Dear colleague,

The formula that turns the frequency and depth of a quantum beat into a coupling $V$ and a gap $D$ assumes that the bright and dark states decay equally fast. Unequal rates change the frequency in second order, but the depth in first order. I derive this below, size it for a model of a low-$J$ level of pyrazine S$_1$, and show how you can remove it.

**Where equal decay enters**

Take an isolated pair: a bright singlet level $|b\rangle$ and a dark triplet level $|d\rangle$, with gap $D=E_b-E_d>0$ and real coupling $V>0$. They lose population at constant rates $\gamma_b$ and $\gamma_d$ into separate continua, with no other dephasing. A pulse much shorter than the beat period and both lifetimes prepares $|b\rangle$ at $t=0$. Only $|b\rangle$ radiates into the detected channel. Both eigenstates therefore reach a common final state, their amplitudes add, and the normalised signal is $I=|a|^2$, where $a(t)$ is the amplitude of $|b\rangle$.

Define

$$\hbar\omega=2\sqrt{(D/2)^2+V^2},\qquad C=\cos2\theta=\frac{D}{\hbar\omega},\qquad S=\sin2\theta=\frac{V}{\hbar\omega/2},$$

$$\Gamma=\frac{\gamma_b+\gamma_d}{2},\qquad \delta=\frac{\gamma_b-\gamma_d}{2},\qquad \varepsilon=\frac{\delta}{\omega}.$$

With energies measured from the midpoint of the pair, the effective Hamiltonian in the basis $(b,d)$ is

$$H=-\frac{i\hbar\Gamma}{2}\,\mathbf 1+\frac{\hbar\omega}{2}K,\qquad K=\begin{pmatrix}C-i\varepsilon&S\\S&-C+i\varepsilon\end{pmatrix}.$$

Equal decay means $\varepsilon=0$, which makes the loss a multiple of the unit matrix. The eigenstates $|+\rangle=\cos\theta\,|b\rangle+\sin\theta\,|d\rangle$ and $|-\rangle=-\sin\theta\,|b\rangle+\cos\theta\,|d\rangle$ then decay independently at the rate $\Gamma$. They contribute to $a$ with weights $\cos^2\theta$ and $\sin^2\theta$, so

$$I=e^{-\Gamma t}\left[1-S^2\sin^2(\omega t/2)\right].\tag{1}$$

The depth is $M=S^2$, and you recover

$$V=\tfrac12\hbar\omega\sqrt M,\qquad D=\hbar\omega\sqrt{1-M}.\tag{2}$$

For $\varepsilon\neq0$, the extra loss term in the basis $(+,-)$ has diagonal elements $\mp i\hbar\delta C/2$ and off-diagonal elements $i\hbar\delta S/2$. It splits the two decay rates and also couples the two states.

**Dropping the assumption**

Since $K^2=u^2\mathbf 1$ with $u=\sqrt{1-2iC\varepsilon-\varepsilon^2}$ (take $\operatorname{Re}u>0$), the exponential $e^{-iHt/\hbar}$ can be summed:

$$a=e^{-\Gamma t/2}\left[A_+e^{-iu\omega t/2}+A_-e^{iu\omega t/2}\right],\qquad A_\pm=\frac12\left(1\pm\frac{C-i\varepsilon}{u}\right).\tag{3}$$

Expanding for $|\varepsilon|\ll1$ at fixed $\theta$ gives

$$u=1-iC\varepsilon-\tfrac12S^2\varepsilon^2+O(\varepsilon^3),\qquad A_\pm=\frac{1\pm C}{2}\left[1\mp i\varepsilon(1\mp C)\right]+O(\varepsilon^2).$$

The beat frequency $\omega\operatorname{Re}u$ thus shifts by the fraction $-S^2\varepsilon^2/2$. To first order the moduli of $A_\pm$ are unchanged, while their phases differ by $2\varepsilon$. For $\varepsilon^2\omega t\ll1$,

$$I\simeq\cos^4\theta\,e^{-(\Gamma+C\delta)t}+\sin^4\theta\,e^{-(\Gamma-C\delta)t}+\tfrac12S^2e^{-\Gamma t}\cos(\omega t+2\varepsilon).\tag{4}$$

The background has become biexponential, and the beat has acquired a phase that is independent of the mixing angle. As a check, the initial slope of (4) is $-\Gamma-C^2\delta-S^2\delta=-\gamma_b$ to first order, as it must be when the population starts in $|b\rangle$.

**What happens to the depth**

Let $T$ be the observed beat period, and number the troughs $n=0,1,\dots$ Read the depth as

$$M_n=1-\frac{I\big((n+\tfrac12)T\big)}{\sqrt{I(nT)\,I\big((n+1)T\big)}}.$$

The factor $e^{-\Gamma t}$ cancels, so for the signal (1) every trough returns $S^2$. With $x=\omega t$ and $|\varepsilon|x\ll1$, equation (4) becomes

$$e^{\Gamma t}I\simeq1-S^2\sin^2(x/2)-\varepsilon\,(C^2x+S^2\sin x).$$

At the trough, $x_n=(2n+1)\pi$, this equals $C^2(1-\varepsilon x_n)$. Its geometric mean over the two points $x_n\pm\pi$ is $1-\varepsilon C^2x_n$. Hence

$$M_n\simeq S^2\left[1+(2n+1)\pi\varepsilon C^2\right].\tag{5}$$

If you insert $M_n$ into (2), the fractional errors, to first order in $\varepsilon$ at fixed $\theta$, are

$$\frac{\Delta V}{V}\simeq(n+\tfrac12)\pi\varepsilon C^2,\qquad \frac{\Delta D}{D}\simeq-(n+\tfrac12)\pi\varepsilon S^2.\tag{6}$$

When the dark state outlives the bright one ($\varepsilon>0$), the first-order term is therefore positive for the coupling and negative for the gap.

Because (5) is linear in $n$, two troughs suffice to cancel the first-order error and to find $\delta$:

$$M_*=\frac{3M_0-M_1}{2}\simeq S^2,\qquad \delta\simeq\frac{\omega\,(M_1-M_0)}{2\pi M_*(1-M_*)}.\tag{7}$$

**Size in the pyrazine model**

I represent one low-$J$ level of S$_1$ and its triplet partner by four assumed parameters: $D/h$ = 12 MHz, $V/h$ = 8 MHz, $1/\gamma_b$ = 100 ns and $1/\gamma_d$ = 500 ns. All the numbers that follow belong to this model.

They give $\omega/2\pi$ = 20 MHz, $S^2$ = 0.640, $\delta$ = 4.00 × 10⁶ s$^{-1}$ and $\varepsilon$ = 0.0318. The two background terms of (4) have lifetimes of 119 ns and 278 ns, against $1/\Gamma$ = 167 ns for the beat. The beat phase is 0.0637 rad, and the frequency falls by 0.032 %.

In the table, the depths and the columns marked "full" come from the unexpanded solution (3), with the observed frequency $\omega\operatorname{Re}u$ used in (2).

| Reading | Depth | $\Delta V/V$, first order (%) | $\Delta V/V$, full (%) | $\Delta D/D$, first order (%) | $\Delta D/D$, full (%) |
|---|---|---|---|---|---|
| $M_0$ | 0.662 | 1.80 | 1.68 | -3.20 | -3.16 |
| $M_1$ | 0.708 | 5.40 | 5.16 | -9.60 | -10.00 |
| $M_*$ | 0.639 | 0 | -0.10 | 0 | 0.09 |

Equation (6) reproduces each error of the single-trough readings to within a tenth of its size. Using $M_*$ in place of $M_0$ cuts both errors by more than a factor of ten, and (7), with the observed frequency, returns $\delta$ = 3.99 × 10⁶ s$^{-1}$. In this model, two beat periods of your trace thus give the coupling, the gap and the difference of the decay rates.

The fractional errors of $V$ and $D$ are plotted below against the bright-state lifetime, with $D/h$ = 12 MHz, $V/h$ = 8 MHz and $1/\gamma_d$ = 500 ns held fixed. Read from $M_0$, they have opposite signs, follow the first-order result (6) closely, and pass through zero where the two decay rates are equal. Read from $M_*$, both stay much closer to zero, since only terms of second and higher order in $\varepsilon$ remain.

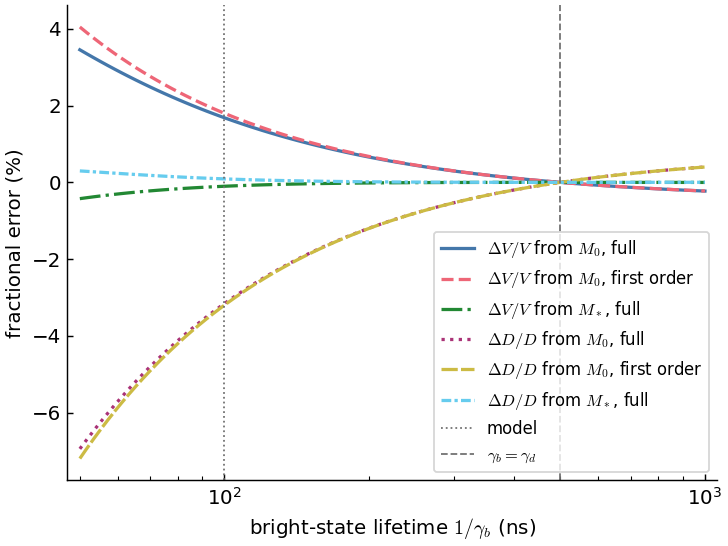

